## Core overheating of an AC-heated rod in the skin-effect limit

A long rod of radius $R$ carries an alternating axial current and loses the heat through its side surface. The core excess is $\Delta T=T(0)-T(R)$, the steady temperature difference between axis and surface. This section derives $\Delta T$ for any ratio of skin depth to radius, and then its limit for a thin skin.

### Premises and conventions

1. The rod is infinitely long and axisymmetric. The electric field is axial, and all quantities depend on the distance $r$ from the axis alone.
2. The electrical conductivity $\sigma$ and the thermal conductivity $k$ are constants. The permeability is $\mu_0$, and the displacement current is set to zero.
3. The field is $\mathrm{Re}[E(r)e^{i\omega t}]$ with peak amplitude $|E|$ and angular frequency $\omega=2\pi f$.
4. The temperature has reached a periodic state, and $T(r)$ denotes its average over one period.
5. The outward heat flux at the surface, $q$, is the same all round the rod. Different current distributions are compared at equal $q$ and equal $R$, hence at equal heating power $2\pi Rq$ per unit length.

The skin depth is defined as
$$D=\sqrt{\frac{2}{\omega\mu_0\sigma}} .$$

### Uniform heating as the reference

Let the heat production per volume be a constant $p_0$. In the steady state, the heat produced inside radius $r$ leaves through the cylinder of that radius, so the radial flux $j(r)$ obeys $2\pi r\,j=\pi r^2p_0$. Setting $r=R$ gives $p_0=2q/R$, and therefore $j=qr/R$. Fourier's law $j=-k\,dT/dr$ then yields
$$\Delta T_{\rm u}=\frac1k\int_0^R\frac{qr}{R}\,dr=\frac{qR}{2k}. \tag{1}$$

### The field in the rod

Faraday's law and Ampère's law read $\nabla\times\mathbf E=-i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=\sigma\mathbf E$. Taking the curl of the first gives $\nabla\times\nabla\times\mathbf E=-i\omega\mu_0\sigma\mathbf E$. An axial field that depends on $r$ alone has zero divergence, so the left side equals $-\nabla^2\mathbf E$. With a prime for $d/dr$,
$$\frac1r\,(rE')'=\lambda^2E,\qquad \lambda^2=i\omega\mu_0\sigma=\frac{2i}{D^2},\qquad \lambda=\frac{1+i}{D}. \tag{2}$$

The solution that is finite on the axis is $E(r)=E_0\,I_0(\lambda r)$, where $I_n$ is the modified Bessel function of the first kind and $E_0$ is the amplitude on the axis.

### The heat flux

The Joule heat per volume, averaged over one period, is $p(r)=\tfrac12\sigma|E|^2$. Averaging the heat equation over one period removes the storage term, because the temperature returns to its initial value. What remains is the balance
$$r\,j(r)=\int_0^r p(s)\,s\,ds=\frac{\sigma}{2}\int_0^r|E(s)|^2s\,ds. \tag{3}$$

The integral has a closed form. From equation (2),
$$(rE^*E')'=E^*(rE')'+r|E'|^2=\frac{2i}{D^2}\,r|E|^2+r|E'|^2 .$$
The last term is real. Taking the imaginary part and integrating from the axis, where $rE^*E'$ vanishes, gives
$$\int_0^r|E|^2s\,ds=\frac{D^2}{2}\,r\,\mathrm{Im}(E^*E'),\qquad j(r)=\frac{\sigma D^2}{4}\,\mathrm{Im}(E^*E'). \tag{4}$$

Measure the radius in skin depths, $t=r/D$ and $a=R/D$. Since $I_0'=I_1$, the flux is proportional to
$$S(t)=\mathrm{Im}\!\left[\overline{I_0\big((1+i)t\big)}\,(1+i)\,I_1\big((1+i)t\big)\right],$$
where the bar denotes the complex conjugate. The condition $j(R)=q$ fixes the amplitude, so $j(r)=q\,S(r/D)/S(a)$.

### Core excess at any skin depth

Integrating Fourier's law from axis to surface gives
$$\boxed{\;\Delta T=\frac{qD}{2k}\,\Phi\!\left(\frac RD\right),\qquad \Phi(a)=\frac{2}{S(a)}\int_0^aS(t)\,dt\;} \tag{5}$$

The low-frequency limit checks this formula. For $t\to0$, $I_0\to1$ and $I_1(z)\to z/2$, so
$$S(t)\to\mathrm{Im}\!\left[\frac{(1+i)^2t}{2}\right]=t .$$
Hence $\Phi(a)\to a$ for $a\to0$, and equation (5) returns the uniform value (1).

### The thin-skin limit

Now let $a=R/D\to\infty$. The integral in (5) is split at $t=a/2$.

**The inner part.** First, $p$ does not decrease outwards. By equation (2),
$$\frac1r\big(r(|E|^2)'\big)'=2|E'|^2+2\,\mathrm{Re}(\lambda^2)\,|E|^2=2|E'|^2\ge0,$$
because $\lambda^2$ is imaginary. Integration from the axis gives $(|E|^2)'\ge0$. Next, the substitution $s=ru$ in (3) gives
$$j(r)=r\int_0^1p(ru)\,u\,du ,$$
so $j$, and with it $S$, does not decrease outwards either. Therefore
$$\frac{1}{S(a)}\int_0^{a/2}S(t)\,dt\le\frac a2\,\frac{S(a/2)}{S(a)}. \tag{6}$$

**Large arguments.** The argument $z=(1+i)t$ has phase $\pi/4$, for which the standard expansions hold:
$$I_0(z)=\frac{e^z}{\sqrt{2\pi z}}\left[1+\frac1{8z}+O(z^{-2})\right],\qquad \frac{I_1(z)}{I_0(z)}=1-\frac1{2z}+O(z^{-2}).$$
With $|z|=\sqrt2\,t$ and $\mathrm{Re}(1/z)=1/(2t)$, the first expansion gives
$$|I_0(z)|^2=\frac{e^{2t}}{2\sqrt2\,\pi t}\left[1+\frac1{8t}+O(t^{-2})\right].$$
The second gives
$$\mathrm{Im}\!\left[(1+i)\frac{I_1(z)}{I_0(z)}\right]=\mathrm{Im}\!\left[1+i-\frac1{2t}+O(t^{-2})\right]=1+O(t^{-2}).$$
The product of the two is
$$S(t)=\frac{e^{2t}}{2\sqrt2\,\pi t}\left[1+\frac1{8t}+O(t^{-2})\right]. \tag{7}$$

Inserted into (6), this bounds the inner part by $a\,e^{-a}[1+O(1/a)]$, which vanishes faster than any power of $1/a$.

**The outer part.** Write $t=a-v$, where $v$ is the depth below the surface in units of $D$, and $0\le v\le a/2$. Equation (7) gives
$$\frac{S(a-v)}{S(a)}=e^{-2v}\,\frac{a}{a-v}\left[1+\frac{v}{8a(a-v)}+O(a^{-2})\right].$$
In this range $1/(a-v)\le2/a$. The second term in the bracket is thus at most $v/(4a^2)$. The prefactor is
$$\frac{a}{a-v}=1+\frac va+\frac{v^2}{a(a-v)},$$
and its last term is at most $2v^2/a^2$. Collecting terms,
$$\frac{S(a-v)}{S(a)}=e^{-2v}\left[1+\frac va+O\!\left(\frac{1+v+v^2}{a^2}\right)\right]. \tag{8}$$

The factor $e^{-2v}$ makes every polynomial in $v$ integrable. Extending the upper limit from $a/2$ to infinity changes the integral by an amount that vanishes exponentially with $a$. With
$$\int_0^\infty e^{-2v}dv=\frac12,\qquad \int_0^\infty v\,e^{-2v}dv=\frac14,$$
the result is
$$\Phi(a)=1+\frac1{2a}+O(a^{-2}). \tag{9}$$

### Result

Equations (5) and (9) give, for $D/R\to0$,
$$\boxed{\;\Delta T=\frac{qD}{2k}\left[1+\frac{D}{2R}+O\!\left(\frac{D^2}{R^2}\right)\right]\;} \tag{10}$$

The ratio of $\Delta T$ to $qD/(2k)$ therefore tends to one. Division by (1) gives
$$\frac{\Delta T}{\Delta T_{\rm u}}=\frac DR\left[1+\frac{D}{2R}+O\!\left(\frac{D^2}{R^2}\right)\right],$$
so to leading order the skin effect multiplies the core excess by $D/R$.

The factor 2 in $qD/(2k)$ follows from the definition of $D$. The field amplitude falls as $e^{-x/D}$ with depth $x$ to leading order, and the heat production falls as its square. By (8) the heat flux at depth $x$ is then $q\,e^{-2x/D}$, and its integral over depth is $qD/2$. The correction $D/(2R)$ comes from the factor $R/r$: the same heat per unit length passes through a smaller circumference at smaller radius, which raises the flux there.

### Numerical illustration

Consider a model silicon rod of 100 mm diameter, heated at 500 kHz. Three parameters of the hot rod are assumed: an electrical conductivity of 5000 S/m, a thermal conductivity of 25 W/(m K) and a surface heat flux of 5 W/cm². The temperatures below are results of this model.

The skin depth is
$$D=\left(\pi f\mu_0\sigma\right)^{-1/2},$$
which equals 10.1 mm. With $R$ = 50 mm, the ratio $D/R$ is 0.201. Evaluating the integral in (5) at this ratio gives $\Phi$ = 1.14.

| Expression for the core excess | Value (K) |
|---|---|
| Uniform heating, $qR/(2k)$ | 50 |
| Thin-skin limit, $qD/(2k)$ | 10.1 |
| Thin-skin limit with the factor $1+D/(2R)$ | 11.1 |
| Full formula (5) | 11.5 |

For this rod the full core excess is 0.229 times the uniform-heating value. It lies 13.9 % above the leading term $qD/(2k)$. Including the factor $1+D/(2R)$ reduces the deviation from the full formula to 3.33 % of the full value.

The frequency $f$ is varied in the plot of the core excess, while the rod diameter stays at 100 mm, the electrical conductivity at 5000 S/m, the thermal conductivity at 25 W/(m K) and the surface heat flux at 5 W/cm². The full formula leaves the uniform-heating value as $f$ rises and approaches the thin-skin limit $qD/(2k)$, which crosses the uniform value where $D=R$, at 20.3 kHz. At high frequency the factor $1+D/(2R)$ brings the limit closer to the full curve, whereas below the crossing it makes the overestimate larger.

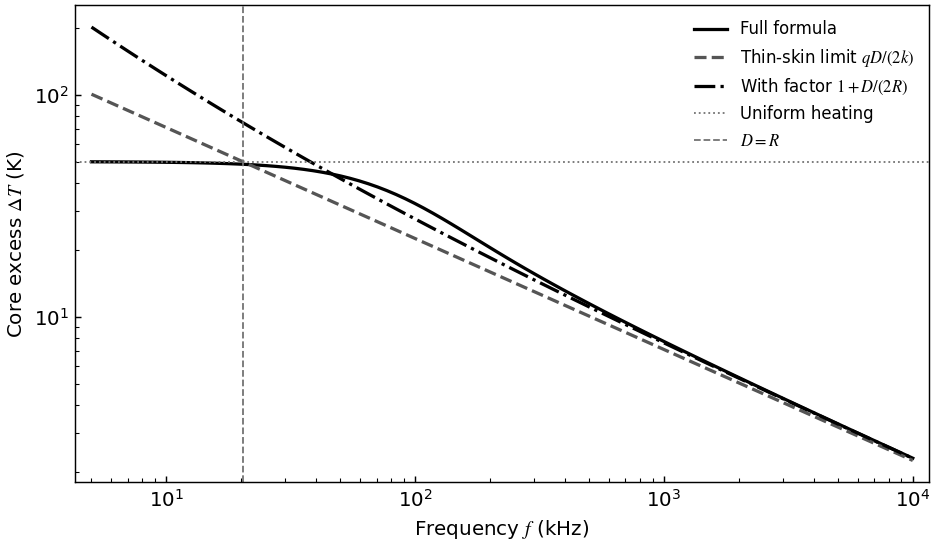

